\section{Period jitter from white-noise phase noise}

White noise makes the phase of an oscillator diffuse. One diffusion constant then fixes both the wings of the spectral line and the scatter of the clock edges. A single resonator mode of fixed amplitude, with the phase as its one variable, gives both in closed form.

\subsection{One mode with a regulated amplitude}

A capacitor $C_{\mathrm t}$ with parallel conductance $G$ is connected across an inductor $L_{\mathrm t}$ with series resistance $r$. The capacitor voltage $V$ and the inductor current $I$ obey
\begin{equation}
C_{\mathrm t}\dot V=-I-GV+i_n,\qquad L_{\mathrm t}\dot I=V-rI+v_n .
\end{equation}
The sources are independent, Gaussian and white. At temperature $T$ the classical Nyquist theorem gives $\langle i_n(t)i_n(t')\rangle=2k_BTG\,\delta(t-t')$ and $\langle v_n(t)v_n(t')\rangle=2k_BTr\,\delta(t-t')$. We choose equal loss rates, $G/C_{\mathrm t}=r/L_{\mathrm t}=\gamma$. The complex amplitude $a=\sqrt{C_{\mathrm t}/2}\,V+i\sqrt{L_{\mathrm t}/2}\,I$, whose squared modulus is the stored energy, then satisfies
\begin{equation}
\dot a=(i\omega_0-\gamma)a+\xi_1+i\xi_2,\qquad \omega_0=2\pi f_0=\frac{1}{\sqrt{L_{\mathrm t}C_{\mathrm t}}} .
\end{equation}
Here $\xi_1=i_n/\sqrt{2C_{\mathrm t}}$ and $\xi_2=v_n/\sqrt{2L_{\mathrm t}}$ have the same intensity $k_BT\gamma$, the intensity being the coefficient of the delta function in the autocorrelation.

The sustaining circuit is modelled as an ideal regulator. It adds to $\dot a$ a real multiple of $a$ that cancels the damping and the radial part of the noise, so that $a=\sqrt{E}\,e^{i\varphi}$ with constant energy $E$. Its own noise is included by multiplying both intensities by a factor $F$. The tangential part of the equation of motion remains:
\begin{equation}
\dot\varphi=\omega_0+\frac{-\xi_1\sin\varphi+\xi_2\cos\varphi}{\sqrt E}.
\label{eq:tangent}
\end{equation}
The It\^o and Stratonovich readings of this equation agree, because the drift corrections of the two sources, proportional to $\pm\sin\varphi\cos\varphi$, cancel. Since $\sin^2\varphi+\cos^2\varphi=1$, L\'evy's characterisation of Brownian motion makes the combined source a Gaussian white noise of constant intensity:
\begin{equation}
\dot\varphi=\omega_0+\sqrt{2D}\,\eta(t),\qquad \langle\eta(t)\eta(t')\rangle=\delta(t-t').
\label{eq:phase}
\end{equation}
With the dissipated power $P=2\gamma E$ and the quality factor $Q=\omega_0/2\gamma$, the diffusion constant is
\begin{equation}
D=\frac{Fk_BT\gamma}{2E}=\frac{Fk_BT\omega_0^2}{4Q^2P}.
\label{eq:D}
\end{equation}
The phase advance during a time $\tau>0$ is therefore Gaussian, with mean $\omega_0\tau$ and variance $2D\tau$.

\subsection{The spectral line}

Averaging over this Gaussian gives
\begin{equation}
R(\tau)=\frac{\langle a(t+\tau)a^*(t)\rangle}{E}=e^{i\omega_0\tau-D|\tau|}.
\end{equation}
We define the single-sideband phase noise $\mathcal L(f)$ as the power of $a$ per hertz at the offset $f$ from the carrier, divided by its total power:
\begin{equation}
\mathcal L(f)=\int_{-\infty}^{\infty}R(\tau)\,e^{-2\pi i(f_0+f)\tau}\,d\tau
=\frac{D}{2\pi^2}\,\frac{1}{f^2+f_h^2},\qquad f_h=\frac{D}{2\pi}.
\label{eq:line}
\end{equation}
This Lorentzian has unit area and half width $f_h$. In all formulas $\mathcal L$ is in linear units, $\mathrm{Hz}^{-1}$; its value in dBc/Hz is $10\log_{10}(\mathcal L\times1\,\mathrm{Hz})$.

By Eq.~\eqref{eq:phase}, $\dot\varphi-\omega_0$ has the two-sided spectral density $2D$. Integration over time divides this by $(2\pi f)^2$, and folding onto positive frequencies doubles it. The one-sided density $S_\varphi$ of the excess phase $\varphi-\omega_0t$ thus obeys
\begin{equation}
\tfrac12S_\varphi(f)=\frac{D}{2\pi^2f^2},
\label{eq:Sphi}
\end{equation}
which is the $1/f^2$ asymptote of $\mathcal L(f)$ for $f\gg f_h$.

\subsection{The clock edges}

Let the edge $t_n$ be the first time at which $\varphi$ reaches $2\pi n-\pi/2$, where $V\propto\cos\varphi$ rises through zero. The period jitter $\sigma$, also called cycle jitter, is the standard deviation of $t_{n+1}-t_n$. The accumulated jitter $\sigma_N$ is that of $t_{n+N}-t_n$.

Both follow from the time $t_x$ that the phase needs to advance by $x$. Put $u(x)=\langle e^{-st_x}\rangle$ with $s\ge0$. In a step $dt$ the remaining distance falls by $\omega_0\,dt$ on average and acquires the variance $2D\,dt$, while the exponential supplies a factor $e^{-s\,dt}$. Collecting the terms of order $dt$ gives
\begin{equation}
Du''-\omega_0u'-su=0,\qquad u(0)=1 .
\end{equation}
The solution that stays bounded as $x\to\infty$ is
\begin{equation}
u(x)=\exp\!\left[-\frac{x}{2D}\left(\sqrt{\omega_0^2+4Ds}-\omega_0\right)\right].
\end{equation}
It is the Laplace transform of the inverse Gaussian density
\begin{equation}
p(t_x)=\frac{x}{\sqrt{4\pi Dt_x^3}}\exp\!\left[-\frac{(x-\omega_0t_x)^2}{4Dt_x}\right].
\end{equation}
The first two derivatives of $\ln u$ at $s=0$ give the mean and the variance,
\begin{equation}
\langle t_x\rangle=-\partial_s\ln u\big|_{s=0}=\frac{x}{\omega_0},\qquad
\operatorname{Var}t_x=\partial_s^2\ln u\big|_{s=0}=\frac{2Dx}{\omega_0^3}.
\end{equation}
For $N$ periods $x=2\pi N$, so the mean delay is $\tau=N/f_0$ and
\begin{equation}
\sigma^2=\frac{D}{2\pi^2f_0^3},\qquad
\sigma_N^2=N\sigma^2=\frac{D\tau}{2\pi^2f_0^2}=\frac{Fk_BT}{2Q^2P}\,\tau .
\label{eq:jitter}
\end{equation}
The last form uses Eq.~\eqref{eq:D}. At fixed $F$, $T$, $Q$ and $P$, the jitter accumulated over a given delay is independent of the carrier frequency.

Eliminating $D/2\pi^2$ between Eqs.~\eqref{eq:line} and \eqref{eq:jitter} yields, for every offset and every $D>0$,
\begin{equation}
\sigma^2=\frac{\mathcal L(f)\,(f^2+f_h^2)}{f_0^3},\qquad
\sigma_N^2=\frac{\mathcal L(f)\,(f^2+f_h^2)}{f_0^2}\,\tau .
\label{eq:full}
\end{equation}
In the $1/f^2$ region, $f\gg f_h$, these become
\begin{equation}
\sigma^2=\frac{\mathcal L(f)\,f^2}{f_0^3},\qquad
\sigma_N^2=\frac{\mathcal L(f)\,f^2}{f_0^2}\,\tau .
\label{eq:result}
\end{equation}
Equation~\eqref{eq:result} gives the variances of the model multiplied by $f^2/(f^2+f_h^2)$, so it is low by less than one part in a hundred for $f>10f_h$. If $S_\varphi/2$ is put in place of $\mathcal L$, it holds at every nonzero offset.

\subsection{Comparison with the general statement}

Consider an oscillator with a stable limit cycle. Define its phase so that it advances at the uniform rate $\omega_0$ without noise, and define the edges by that phase. To first order in independent white sources $\eta_k$ of unit intensity,
\begin{equation}
\dot\varphi=\omega_0+\sum_k\Gamma_k(\varphi)\,\eta_k(t),\qquad
2D\equiv\frac{1}{2\pi}\int_0^{2\pi}\sum_k\Gamma_k^2(\varphi)\,d\varphi ,
\end{equation}
where the sensitivities $\Gamma_k$ have period $2\pi$. To the same order they may be evaluated on the unperturbed motion within each cycle. One cycle then adds a phase error $\delta\varphi$ of variance $2D/f_0$, which shifts the edge by $-\delta\varphi/\omega_0$. Errors of different cycles are independent because the sources are white, so $\sigma_N^2=2DN/(f_0\omega_0^2)=ND/(2\pi^2f_0^3)$, as in Eq.~\eqref{eq:jitter}. The time-averaged autocorrelation of $\dot\varphi-\omega_0$ is $2D\,\delta(t-t')$, which restores Eq.~\eqref{eq:Sphi}. Equation~\eqref{eq:result}, with $\mathcal L=S_\varphi/2$, therefore holds for any such oscillator to leading order in the noise.

The one-mode model, Eq.~\eqref{eq:tangent}, has $\Gamma_1=-\sqrt{2D}\sin\varphi$ and $\Gamma_2=\sqrt{2D}\cos\varphi$. Their sum of squares is constant, and for this reason its solution needed no expansion in the noise. If the whole noise intensity is moved into $\xi_1$, then $\Gamma_1=-2\sqrt D\sin\varphi$ and $\Gamma_2=0$, with the same $D$. Starting from the phase $\varphi_0$, the phase variance after a time $\tau$ is, to leading order,
\begin{equation}
\int_0^\tau4D\sin^2(\varphi_0+\omega_0t)\,dt
=2D\tau-\frac{D}{\omega_0}\left[\sin(2\varphi_0+2\omega_0\tau)-\sin2\varphi_0\right].
\end{equation}
The periodic term vanishes at $\tau=N/f_0$, so the edge jitter is unchanged at this order.

\subsection{A 28 GHz clock in a serial link}

Take $f_0=28$~GHz and $T=300$~K, with the assumed model parameters $Q=10$, $P=2$~mW and $F=4$. The model then has $D=641\,\mathrm{s}^{-1}$ and $f_h=102$~Hz. Equation~\eqref{eq:jitter} gives a period jitter $\sigma=1.22$~fs on a period of $35.7$~ps. The table lists the line of Eq.~\eqref{eq:line} at three offsets, the jitter inferred there from Eq.~\eqref{eq:result}, and the ratio of that value to $\sigma$.

\begin{center}
\begin{tabular}{cccc}
\hline
Offset $f$ & $\mathcal L$ (dBc/Hz) & Inferred jitter (fs) & Ratio to $\sigma$\\
\hline
$100$ Hz & $-28.0$ & $0.851$ & $0.700$\\
$1$ kHz & $-44.9$ & $1.21$ & $0.995$\\
$1$ MHz & $-104.9$ & $1.22$ & $1.000$\\
\hline
\end{tabular}
\end{center}

The first offset is comparable with $f_h$, and the inferred jitter is too small. The last lies in the $1/f^2$ region and reproduces $\sigma$ to the figures shown.

At which offsets can the jitter be read from the spectral line? The figure shows $\mathcal L(f)$ of Eq.~\eqref{eq:line} for this clock, with $D=641\,\mathrm{s}^{-1}$, together with its $1/f^2$ asymptote $S_\varphi/2$, for which Eq.~\eqref{eq:result} is exact. The two merge well above $f_h=102$~Hz, where any offset gives $\sigma$; towards smaller offsets the line falls below the asymptote and levels off at $-25.1$~dBc/Hz, so the jitter inferred from it is too small.

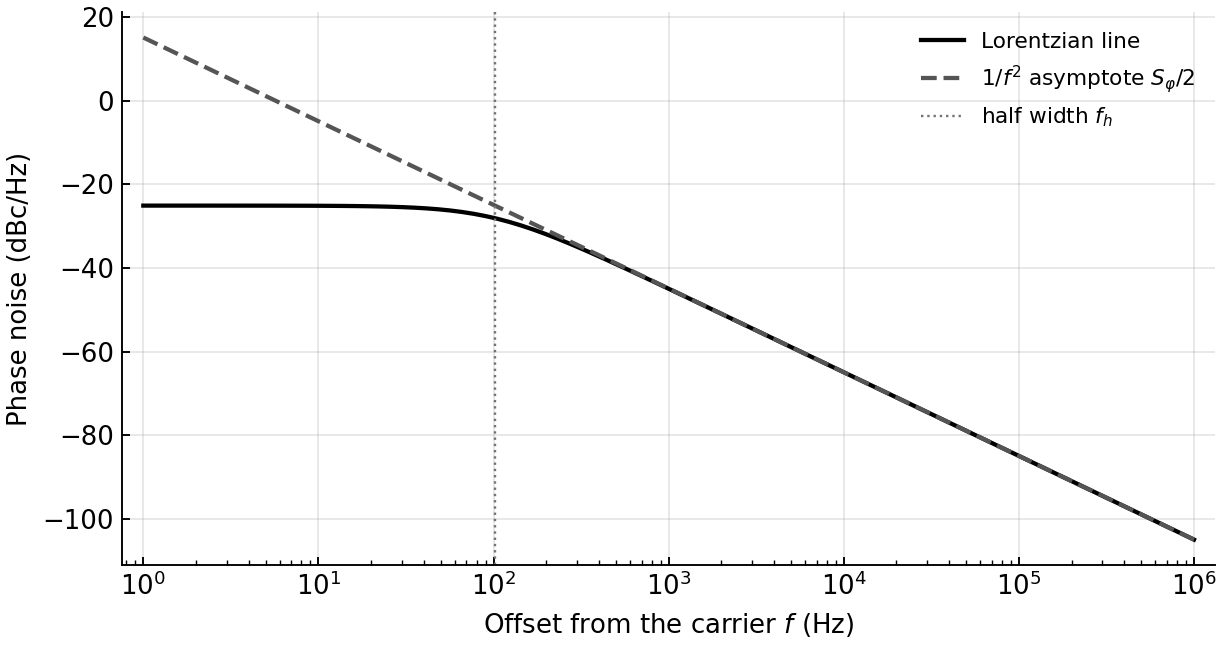

The accumulated jitter grows as $\sqrt\tau$: it is $6.44$~fs after $1$~ns and $64.4$~fs after $100$~ns. Let the link send one bit per period, with the clock running free from a reference edge, and assume an rms timing budget of a fraction $b=0.01$ of the period. By Eq.~\eqref{eq:result}, the condition $\sigma_N\le b/f_0$ becomes
\begin{equation}
\tau\le\frac{b^2}{\mathcal L(f)\,f^2},\qquad f\gg f_h .
\end{equation}
With $\mathcal L=-104.9$~dBc/Hz at $1$~MHz, the model clock stays within this budget for $3.08\,\mu\mathrm{s}$ after the reference edge.